\section*{Question: Which line spoils my thermopower for complete phonon drag?}

\textbf{The attempt below is wrong, and so is its final answer.} I want to find the line at fault.

I model PdCoO$_2$ as a stack of conducting layers with one parabolic electron band. The Fermi surface is a circular cylinder, and the field and the temperature gradient lie in the plane. All material parameters are assumed model values:
\begin{itemize}
\item electron density per layer 15 nm$^{-2}$ and layer spacing $d=0.6$ nm, hence $n=25.0$ nm$^{-3}$;
\item effective mass $m=1.5\,m_e$, hence $E_F=\pi\hbar^2nd/m=2.39$ eV;
\item three phonon branches $\omega=v_sq$ with $v_s=4000$ m/s and no upper cutoff;
\item a scattering time $\tau\propto\varepsilon^{r}$ with $r=1$ for the slow collisions that take momentum out of the electrons.
\end{itemize}

Electrons and phonons exchange momentum so fast that they share one drift velocity. I write $e>0$ for the elementary charge, $\mathcal E$ for the electrochemical field, and define $S$ by $\mathcal E=S\nabla T$ at zero current.

\textbf{Wrong attempt, step 1.} For the electron part I take the Mott formula. In two dimensions $\sigma(\varepsilon)\propto\varepsilon\,\tau(\varepsilon)\propto\varepsilon^{1+r}$, so
\begin{equation}
S_e=-\frac{\pi^2k_B^2T}{3e}\left.\frac{d\ln\sigma}{d\varepsilon}\right|_{E_F}
=-(1+r)\frac{\pi^2k_B^2T}{3eE_F}.
\label{mott}
\end{equation}

\textbf{Wrong attempt, step 2.} For the phonon part I take the phonon entropy per carrier, $S_{ph}=-s_{ph}/(ne)$.

\textbf{Wrong attempt, step 3.} The sum is
\begin{equation}
S_{\rm wrong}=-\left[(1+r)\frac{\pi^2k_B^2T}{3eE_F}+\frac{s_{ph}}{ne}\right].
\label{wrong}
\end{equation}
At 10 K this gives $S_{\rm wrong}=-0.363\ \mu$V/K. What went wrong?

\section*{Answer}

Step 1 is at fault. The factor $1+r$ belongs to electrons that relax independently at each energy, whereas your electrons share one drift. The electron part must be the electron entropy per carrier, just like the phonon part.

\subsection*{The symptom: the Peltier coefficient disagrees}

Keep $T$ uniform and let everything drift with velocity $u$ along $x$. The electron distribution is then $f_0(\varepsilon-\hbar k_xu)$. To first order in $u$ it differs from equilibrium by
\begin{equation}
\delta f=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\hbar k_xu .
\end{equation}
For a parabolic band the average of $\hbar k_xv_x$ over the circle of energy $\varepsilon$ is $\varepsilon$. The density of states per volume is constant, $g=m/(\pi\hbar^2d)=n/E_F$. For $k_BT\ll E_F$ the particle flux is
\begin{equation}
u\,g\int\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon=gE_Fu=nu ,
\end{equation}
and the electronic heat flux is
\begin{equation}
u\,g\int\varepsilon(\varepsilon-\mu)\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon
=\frac{\pi^2}{3}g\,k_B^2T^2u=Ts_eu,
\qquad s_e=\frac{\pi^2nk_B^2T}{3E_F}.
\label{se}
\end{equation}
Here $s_e$ is the entropy density of the electrons.

The phonons follow $N_0(\hbar\omega-\hbar q_xu)$. Averaging over directions gives their heat flux, where the sum runs over all modes per unit volume:
\begin{equation}
\frac{u}{3}\sum(\hbar\omega)^2\left(-\frac{\partial N_0}{\partial(\hbar\omega)}\right)=\frac{TC}{3}u=Ts_{ph}u .
\end{equation}
The last step uses $C\propto T^3$, from which $s_{ph}=\int_0^T C\,dT'/T'=C/3$. For the three branches,
\begin{equation}
s_{ph}=\frac{2\pi^2}{15}k_B\left(\frac{k_BT}{\hbar v_s}\right)^3 .
\label{sph}
\end{equation}

The electric current is $J=-neu$. The Peltier coefficient, defined as heat flux divided by $J$ at uniform temperature, is therefore
\begin{equation}
\Pi=-\frac{T(s_e+s_{ph})}{ne}.
\label{peltier}
\end{equation}
At 10 K it equals $-2.61\ \mu$V. Without a magnetic field, the Kelvin relation demands $\Pi=TS$. Your result gives $TS_{\rm wrong}=-3.63\ \mu$V instead. The mismatch is $-r\,\pi^2k_B^2T^2/(3eE_F)$, so it comes entirely from the scattering exponent.

\subsection*{The faulty line}

Equation (\ref{mott}) assumes that electrons at energy $\varepsilon$ acquire a velocity proportional to their own $\tau(\varepsilon)$. Fast collisions that conserve total momentum remove this freedom.

A model of the electrons alone shows how $r$ disappears. Write $\delta f=(-\partial f_0/\partial\varepsilon)\hbar k_x\phi(\varepsilon)$, where $\phi$ is the drift velocity at energy $\varepsilon$. Let slow collisions relax $\phi$ to zero at the rate $1/\tau(\varepsilon)$. Let fast collisions relax it to the mean drift $u$ at the rate $\nu$. The steady linearised Boltzmann equation is
\begin{equation}
\frac{\phi}{\tau(\varepsilon)}+\nu(\phi-u)
=-\frac1m\left[e\mathcal E+\frac{\varepsilon-\mu}{T}\nabla T\right],
\qquad u=\langle\phi\rangle .
\end{equation}
The average $\langle\dots\rangle$ has the weight $\varepsilon(-\partial f_0/\partial\varepsilon)$, so the fast term conserves momentum. At zero current $u=0$. With $1/\tau_{\rm eff}=1/\tau+\nu$, the condition $\langle\phi\rangle=0$ gives
\begin{equation}
S_e=-\frac{1}{eT}\frac{\langle(\varepsilon-\mu)\tau_{\rm eff}\rangle}{\langle\tau_{\rm eff}\rangle}
=-\frac{\pi^2k_B^2T}{3eE_F}\left[1+\frac{r}{1+\nu\tau_F}\right],
\label{cross}
\end{equation}
where $\tau_F=\tau(E_F)$ and the second form is the leading Sommerfeld term for $k_BT\ll E_F$.

For $\nu=0$ this is your equation (\ref{mott}). For $\nu\tau_F\to\infty$ the bracket tends to 1, and $S_e=-s_e/(ne)$. Your attempt used the first limit for the electrons and the shared drift for the phonons.

The curves for different scattering exponents start apart at the Mott values $1+r$ and merge at 1 as the fast collisions take over. Plotted is the bracket of equation (\ref{cross}), which is $S_e$ divided by $-s_e/(ne)$, against $\nu\tau_F$ for three fixed values of $r$ in the limit $k_BT\ll E_F$. At $\nu\tau_F=1$ half of the Mott correction $r$ is left.

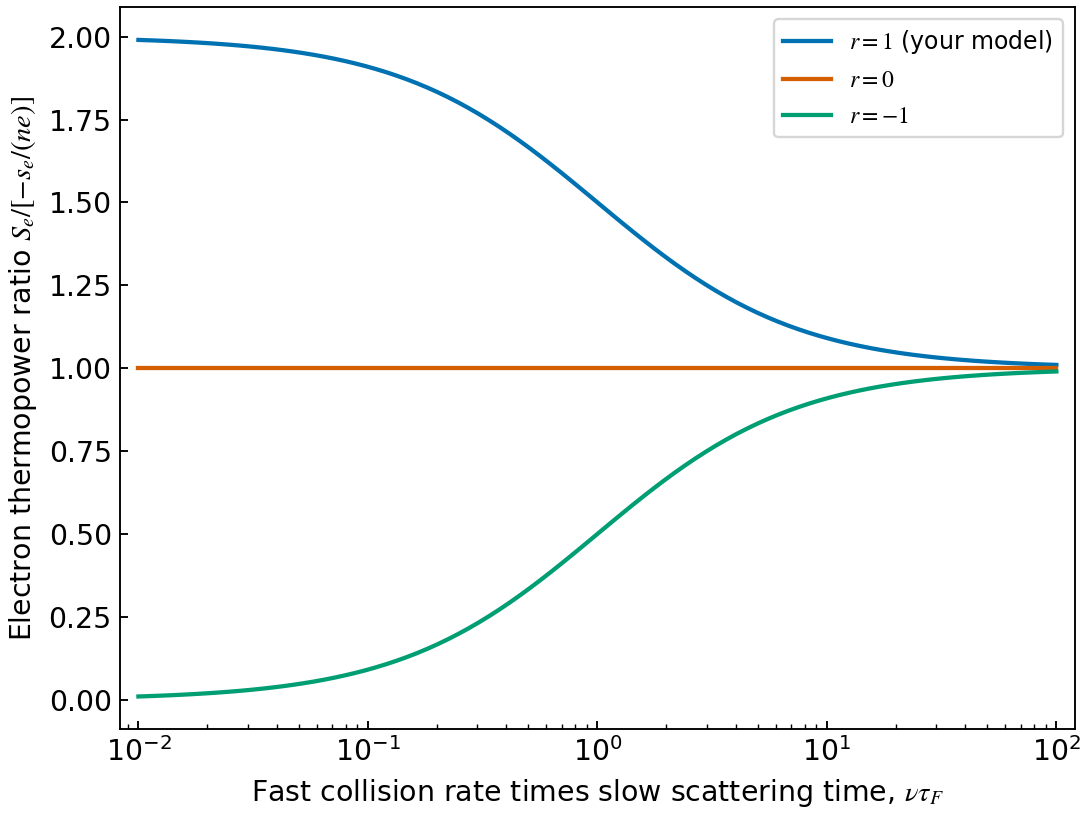

\subsection*{The mended derivation}

Now treat electrons and phonons together. Multiply each Boltzmann equation by the crystal momentum, sum over all states, and add the two. The fast collisions drop out because they conserve the total. What remains is
\begin{equation}
\rho\frac{du}{dt}=-neE-\nabla P_e-\nabla P_{ph}-\frac{\rho u}{\tau_R},
\end{equation}
where $E$ is the electric field and $P_e$, $P_{ph}$ are the pressures. The last term defines $\tau_R$ as the momentum density divided by the total rate at which slow collisions destroy momentum. Any energy dependence of the slow scattering is averaged into this one time.

The inertia follows from the momentum of the two drifted distributions:
\begin{equation}
\rho=nm+\frac{Ts_{ph}}{v_s^2}.
\end{equation}

The Gibbs--Duhem relation gives $\nabla P_e=s_e\nabla T+n\nabla\mu$ and $\nabla P_{ph}=s_{ph}\nabla T$. With $\mathcal E=E+\nabla\mu/e$ the balance becomes
\begin{equation}
\rho\frac{du}{dt}=-ne\mathcal E-(s_e+s_{ph})\nabla T-\frac{\rho u}{\tau_R}.
\label{balance}
\end{equation}

In the steady state, solve for $u$ and insert it into $J=-neu$:
\begin{equation}
J=\sigma\left(\mathcal E-S\nabla T\right),\qquad
\sigma=\frac{n^2e^2\tau_R}{\rho},\qquad
S=-\frac{s_e+s_{ph}}{ne}.
\label{result}
\end{equation}
This $S$ satisfies $\Pi=TS$ with the Peltier coefficient (\ref{peltier}). It contains neither the rate of the fast collisions nor $\tau_R$. The slow scattering sets $\sigma$ and cancels from $S$.

For your cylinder, equations (\ref{se}) and (\ref{result}) give
\begin{equation}
S=-\left[\frac{\pi^2k_B^2T}{3eE_F}+\frac{C}{3ne}\right].
\label{final}
\end{equation}

Two extensions follow from the same balance:
\begin{itemize}
\item For a three-dimensional free-electron band the density of states at $E_F$ is $3n/(2E_F)$ instead of $n/E_F$. The first term then becomes $\pi^2k_B^2T/(2eE_F)$, and the second keeps its form.
\item If holes of density $p\neq n$ share the drift, the force is $(p-n)e\mathcal E$ and the current is $(p-n)eu$. Then $S=s_{\rm tot}/[(p-n)e]$ and $\sigma=(p-n)^2e^2\tau_R/\rho$, where $s_{\rm tot}$ and $\rho$ include the holes.
\end{itemize}

\subsection*{The size of the error in your model}

At 10 K the two parts of the correct answer are $-s_e/(ne)=-0.102\ \mu$V/K and $-s_{ph}/(ne)=-0.159\ \mu$V/K. Their sum is
\begin{equation}
S=-0.261\ \mu\mathrm{V/K},\qquad\mbox{against}\qquad S_{\rm wrong}=-0.363\ \mu\mathrm{V/K}.
\end{equation}
Your magnitude is too large by 0.102 $\mu$V/K, or 39 per cent of the correct value. In general,
\begin{equation}
\frac{S_{\rm wrong}-S}{S}=\frac{r\,s_e}{s_e+s_{ph}}=\frac{r}{1+s_{ph}/s_e}.
\end{equation}

The same formulas at three temperatures give:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $S_{\rm wrong}$ ($\mu$V/K) & $S$ ($\mu$V/K) & relative error (\%)\\
\hline
5 & −0.122 & −0.0709 & 72\\
10 & −0.363 & −0.261 & 39\\
20 & −1.68 & −1.48 & 14
\end{tabular}
\end{center}

The absolute error grows in proportion to $T$. The relative error falls, because $s_{ph}/s_e\propto T^2$ and the phonon term, which you had right, takes a growing share of the total. These figures belong to the model with its assumed parameters. For $r=0$ your formula coincides with equation (\ref{final}), so a test with an energy-independent $\tau$ would not have revealed the slip.